# Inferring electron–boson parameters from the C 1s lines of CO

## Data and model

C 1s ionisation of the process gas CO is modelled by one core level coupled to one boson, the C–O stretch. The table gives the four lines of lowest binding energy. Its values are made for this exercise and are not measurements.

| Line $n$ | Binding energy $B_n$ (eV) | Counts $N_n$ |
|---|---|---|
| 0 | 296.071 | 10512 |
| 1 | 296.368 | 6791 |
| 2 | 296.673 | 2143 |
| 3 | 296.970 | 468 |

Each position has a standard error $\sigma_B=3$ meV. All four also share one unknown calibration offset, of zero mean and standard error $\sigma_c=20$ meV. Each count is a Poisson variable, whose variance equals its mean. All these errors are independent.

The Langreth–Lundqvist Hamiltonian is

$$H=\varepsilon\,c^\dagger c+g\,c\,c^\dagger(b+b^\dagger)+\omega_p\,b^\dagger b .$$

Here $c$ removes the core electron and $b$ removes a vibrational quantum. The unknowns $\varepsilon$, $g$ and $\omega_p>0$ are energies, with $\varepsilon$ measured from the vacuum level.

The results rest on these premises:

- The stretch is harmonic, has the same frequency with and without the hole, and couples linearly to the hole.
- The molecule starts in its vibrational ground state $|0\rangle$. Spin, rotation and decay of the hole are left out.
- The electron leaves suddenly, with the same matrix element and detection efficiency for every line. The mean counts are therefore $KP_n$, where $P_n$ is the spectral weight and $K$ an unknown scale.

## Step 1: the levels

**Predict.** *Does the hole change the spacing of the vibrational levels, their origin, or both?*

With the core level filled, $cc^\dagger=0$, so the initial state $|i\rangle$ has energy $E_i=\varepsilon$. With the hole present, $cc^\dagger=1$. Define $\lambda=g/\omega_p$, $a=\lambda^2$ and the displaced operator $\tilde b=b+\lambda$, which obeys $[\tilde b,\tilde b^\dagger]=1$. Completing the square gives

$$H_{\rm hole}=\omega_p b^\dagger b+g(b+b^\dagger)=\omega_p\,\tilde b^\dagger\tilde b-a\omega_p .$$

Its eigenstates $|\tilde n\rangle$ have energies $E_n=(n-a)\omega_p$. The spacing is unchanged, and the whole ladder drops by the relaxation energy $a\omega_p=g^2/\omega_p$.

## Step 2: the weights

**Predict.** *Sudden removal leaves the oscillator in $|0\rangle$. What does $\tilde b$ do to this state, and what follows for $P_n=|\langle\tilde n|0\rangle|^2$?*

Since $b|0\rangle=0$, we have $\tilde b|0\rangle=\lambda|0\rangle$. Projecting on $\langle\tilde n|$ gives $\sqrt{n+1}\,\langle\widetilde{n+1}|0\rangle=\lambda\langle\tilde n|0\rangle$. Squaring and normalising yield

$$(n+1)P_{n+1}=aP_n,\qquad P_n=e^{-a}\frac{a^n}{n!}.$$

The removal spectral function is defined as $A(\omega)=\sum_f|\langle f|c|i\rangle|^2\,\delta(\omega-E_i+E_f)$, with the sum over the hole states $f$. Thus

$$\boxed{A(\omega)=\sum_{n=0}^\infty e^{-a}\frac{a^n}{n!}\,\delta\!\left(\omega-\varepsilon-\frac{g^2}{\omega_p}+n\omega_p\right)}$$

The main line, $n=0$, has weight $e^{-a}$, and equally spaced satellites lie below it in $\omega$. Binding energy is $B=-\omega$, so the lines appear at

$$B_n=-\varepsilon+(n-a)\omega_p .$$

**Predict.** *Is $-\varepsilon$ the position of the main line?*

Transform to $s=t/\hbar$, where $t$ is time, and sum the exponential series:

$$\int A(\omega)e^{-i\omega s}d\omega=e^{-i\varepsilon s+C(s)},\qquad C(s)=a\left(e^{i\omega_ps}-1-i\omega_ps\right).$$

The cumulant $C(s)$ begins with $-g^2s^2/2$ and has no linear term. The full spectrum therefore has centroid $\varepsilon$ and variance $g^2$. On the binding-energy axis, $-\varepsilon$ lies $a\omega_p$ above the main line.

## Step 3: the coupling strength from the counts

**Predict.** *The mean of $n$ over the full spectrum is $a$. Does the mean over the four recorded lines give $a$ too?*

It comes out too low, because the unrecorded lines all have larger $n$. Summing the recursion over $n=0,1,2$ gives a relation among the recorded lines instead:

$$P_1+2P_2+3P_3=a(P_0+P_1+P_2).$$

The scale $K$ cancels in the ratio, which suggests the estimate

$$a=\frac{N_1+2N_2+3N_3}{D},\qquad D=N_0+N_1+N_2 .$$

The data give $D=19446$ and $a=0.642$.

Errors are propagated to first order: a function $f$ of independent data $y_k$ has $\sigma_f^2=\sum_k(\partial f/\partial y_k)^2\sigma_{y_k}^2$.

**Predict.** *May the numerator and denominator be treated as independent data?*

They share $N_1$ and $N_2$, so we differentiate with respect to the counts themselves. The derivative $\partial a/\partial N_n$ is $(n-a)/D$ for $n\le2$ and $3/D$ for $n=3$. Hence

$$D^2\sigma_a^2=a^2D-2a(N_1+2N_2)+(N_1+4N_2+9N_3),$$

evaluated at the mean counts. These obey the recursion, so the first bracket equals $a(D-N_2)$ and the second equals $aD+a^2(D-N_2)$. What remains is

$$\sigma_a^2=\frac aD\left(1+\frac{aN_2}{D}\right).$$

Inserting the data gives $\sigma_a=0.006$. The plain four-line mean, $aD/(D+N_3)=0.627$, lies 2.5 times $\sigma_a$ below our estimate. The main-line weight is $e^{-a}=0.526$, with error $e^{-a}\sigma_a=0.003$.

## Step 4: the energies from the positions

Write the positions as $B_n=\bar B+(n-\tfrac32)\omega_p$. Least squares with equal errors gives

$$\bar B=\frac14\sum_{n=0}^3B_n,\qquad \omega_p=\sum_{n=0}^3w_nB_n,\qquad w_n=\frac{n-3/2}{5}.$$

**Predict.** *Which of $\omega_p$, $g$ and $\varepsilon$ feels the calibration offset?*

Because $\sum w_n=0$, the offset cancels from $\omega_p$, and $\omega_p$ is uncorrelated with $\bar B$. Because $\sum w_n^2=1/5$, the spacing has error $\sigma_\omega=\sigma_B/\sqrt5$. The mean $\bar B$ has variance $\sigma_B^2/4+\sigma_c^2$.

The remaining parameters are

$$|g|=\omega_p\sqrt a,\qquad -\varepsilon=\bar B+\left(a-\tfrac32\right)\omega_p .$$

Since $a$, $\omega_p$ and $\bar B$ are mutually uncorrelated, their contributions add in quadrature:

$$\left(\frac{\sigma_g}{g}\right)^2=\left(\frac{\sigma_\omega}{\omega_p}\right)^2+\left(\frac{\sigma_a}{2a}\right)^2,$$

$$\sigma_\varepsilon^2=\sigma_c^2+\frac{\sigma_B^2}{4}+\left(a-\tfrac32\right)^2\frac{\sigma_B^2}{5}+\omega_p^2\sigma_a^2 .$$

The offset thus enters $\varepsilon$ and drops out of $\omega_p$ and $g$.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\omega_p$ (meV) | 300.2 | 1.3 |
| $\lvert g\rvert$ (meV) | 240.5 | 1.5 |
| $-\varepsilon$ (eV) | 296.263 | 0.020 |

The relaxation energy is 193 meV. Calibration dominates $\sigma_\varepsilon$, since the other three terms together would give an error of 2.6 meV. In $\sigma_g$, counts and positions contribute about equally. Collecting more counts at fixed $\sigma_B$ lowers $\sigma_g$ towards the floor $|g|\sigma_\omega/\omega_p=1.1$ meV.

## Step 5: the change in bond length

**Predict.** *Can these data tell whether the bond shortens or lengthens?*

The stretch coordinate is $x=x_0(b+b^\dagger)$, with $x_0=\hbar/\sqrt{2\mu\omega_p}$ and reduced mass $\mu$. In the hole states $\langle\tilde b\rangle=0$, so $\langle b\rangle=-\lambda$ and the equilibrium moves by $\Delta x=-2\lambda x_0$. The spectrum is unchanged under $g\to-g$, which reverses $\Delta x$. The direction is therefore undetermined, while the magnitude and its error are

$$|\Delta x|=\hbar\sqrt{\frac{2a}{\mu\omega_p}},\qquad \frac{\sigma_x}{|\Delta x|}=\frac12\sqrt{\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_\omega}{\omega_p}\right)^2}.$$

With given masses of 12 amu for C and 16 amu for O, the model yields $|\Delta x|=(0.0511\pm0.0003)$ Å.

## Step 6: testing the model

**Predict.** *Which combination of the first three counts is free of both $K$ and $a$?*

The Poisson weights require $Q=2N_0N_2/N_1^2$ to equal 1 at the mean counts. Logarithmic differentiation gives its error:

$$\frac{\sigma_Q}{Q}=\sqrt{\frac1{N_0}+\frac4{N_1}+\frac1{N_2}} .$$

The data give $Q=0.977\pm0.033$, within one standard error of 1. The largest deviation of a position from the fitted ladder is 2.4 meV, less than $\sigma_B$. The data are thus consistent with both the Poisson ratio and the equal spacing that the model requires.

How well does one boson reproduce the four lines? The plot compares the data with the model at the inferred $a=0.642$, $\omega_p=300.2$ meV and $-\varepsilon=296.263$ eV, with $K$ fixed by $D$ and each line drawn as a Gaussian of height $KP_n$ whose width is chosen only for display. The points sit at the peaks, the centroid $-\varepsilon$ lies 193 meV above the main line, where there is no line at all, and the model predicts a weak, unrecorded $n=4$ line at 297.27 eV.

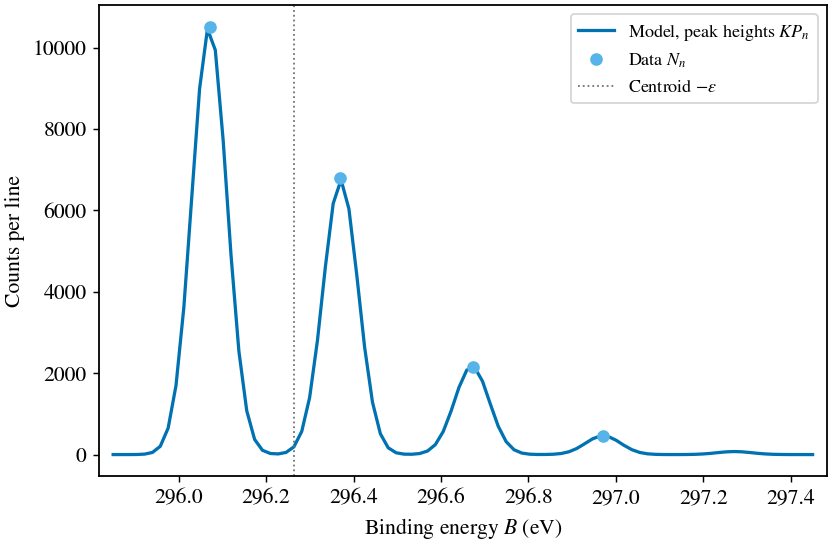

